A grower who wants a thin slice of a different semiconductor inside a gallium arsenide nanowire has to count atomic layers, usually by counting seconds. How well that works depends on how regularly the layers start. In self-catalysed growth, each layer begins with one nucleation event and takes its arsenic from a small gallium droplet on the wire's tip. The event leaves the droplet poorer, so the next one tends to wait. This effect is known as nucleation antibunching.

Its strength is a single number, $\beta$: removing one layer's worth of arsenic multiplies the nucleation rate by $e^{-\beta}$. The average growth rate says nothing about it. In steady growth the mean interval is one refill period, $1/r$, the time in which the beam supplies arsenic for one layer, whatever the value of $\beta$. The information is in the distribution of the intervals.

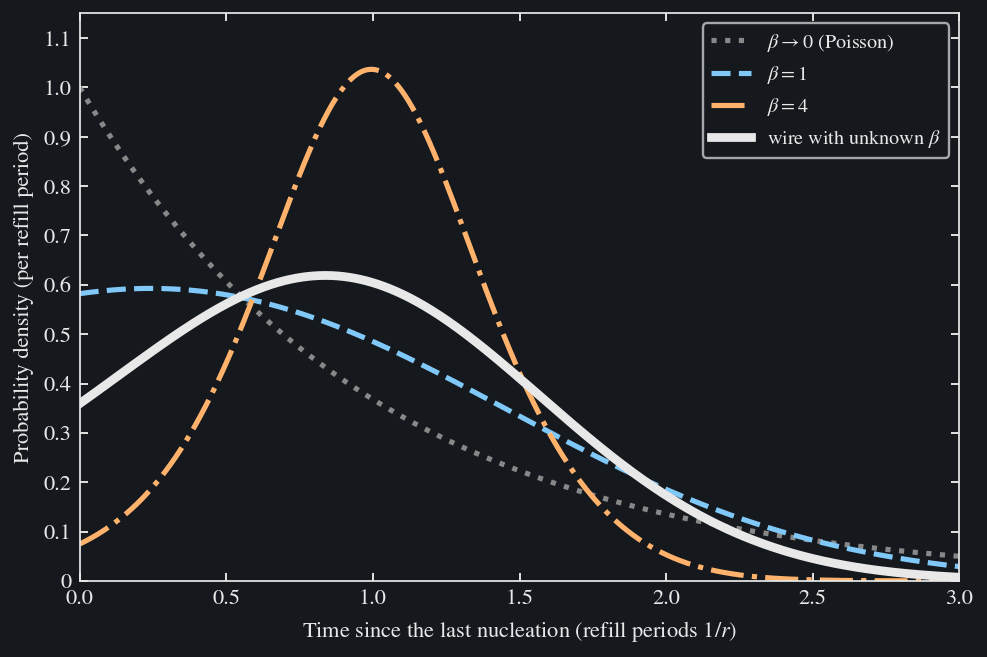

These are calculated distributions for an ideal droplet that loses no arsenic by desorption, completes each layer at once and has a nucleation rate exponential in its arsenic content. The white curve belongs to a wire whose $\beta$ is to be found.

The height of the maximum is a poor gauge. Follow it from the dotted grey curve to the dashed blue one and on to the dash-dotted orange one: it falls, then rises again. The white curve's maximum height therefore also fits a second, weaker feedback, with $\beta$ below 1. The position of the maximum removes that ambiguity but soon loses sensitivity, because between white and orange it shifts by less than a fifth of a period.

The left edge does better. The density at zero waiting time is the mean nucleation rate just after an event, and a short balance gives its value. Measure the rate $h$ in units of $r$. Refilling makes $h$ grow at the rate $\beta h$, while each event removes $(1-e^{-\beta})h$. Since the mean of $h$ is 1, a steady state requires

$$\beta=(1-e^{-\beta})\,\langle h\rangle_{\text{before}},$$

where the average is taken just before events. Multiplying $\langle h\rangle_{\text{before}}$ by $e^{-\beta}$ gives the rate just after them, and so the intercept:

$$p(0)=\frac{\beta}{e^{\beta}-1}.$$

The blue curve provides a test: for $\beta=1$ the formula gives 0.58, which is where that curve meets the vertical axis. Now read the white curve's intercept and find it in the lower row:

| $\beta$ | 1.4 | 1.6 | 1.8 | 2.0 | 2.2 |
|---|---:|---:|---:|---:|---:|
| $p(0)$ | 0.458 | 0.405 | 0.356 | 0.313 | 0.274 |

The reading selects $\beta\approx1.8$. An error of 0.01 in the intercept shifts the result by only about 0.04.

With recorded intervals the edge needs more care. Suppose the first histogram bin runs from 0 to 0.2 periods. The white curve climbs across that bin, and its average there is close to its height at 0.1, about 0.40. Taken for the intercept, this would give $\beta\approx1.6$. Narrower bins, or a fit extrapolated to zero, reduce this bias. A detector that merges two events in quick succession errs the other way: it empties the left edge and makes the feedback look stronger than it is.

What does the number buy? In the ideal model an early layer is repaid by later delays, so the scatter in the layer count stops growing. For segments counted from a random moment of steady growth, its late variance, averaged over a refill period, is very nearly

$$\frac{1}{\beta}+\frac{1}{12}\approx\frac{1}{1.8}+0.083\approx0.64\ \text{layers}^2$$

at this feedback strength. That is a standard deviation of 0.8 layer, or 0.26 nm for layers 0.326 nm high. Independent nucleation at the same mean rate would give 10 layers, or 3.3 nm, after a hundred layers. Desorption in a real wire gradually erases the droplet's memory and lets the scatter grow again, but the comparison shows why the shortest intervals deserve a careful record: they reveal how strongly the droplet corrects its own count.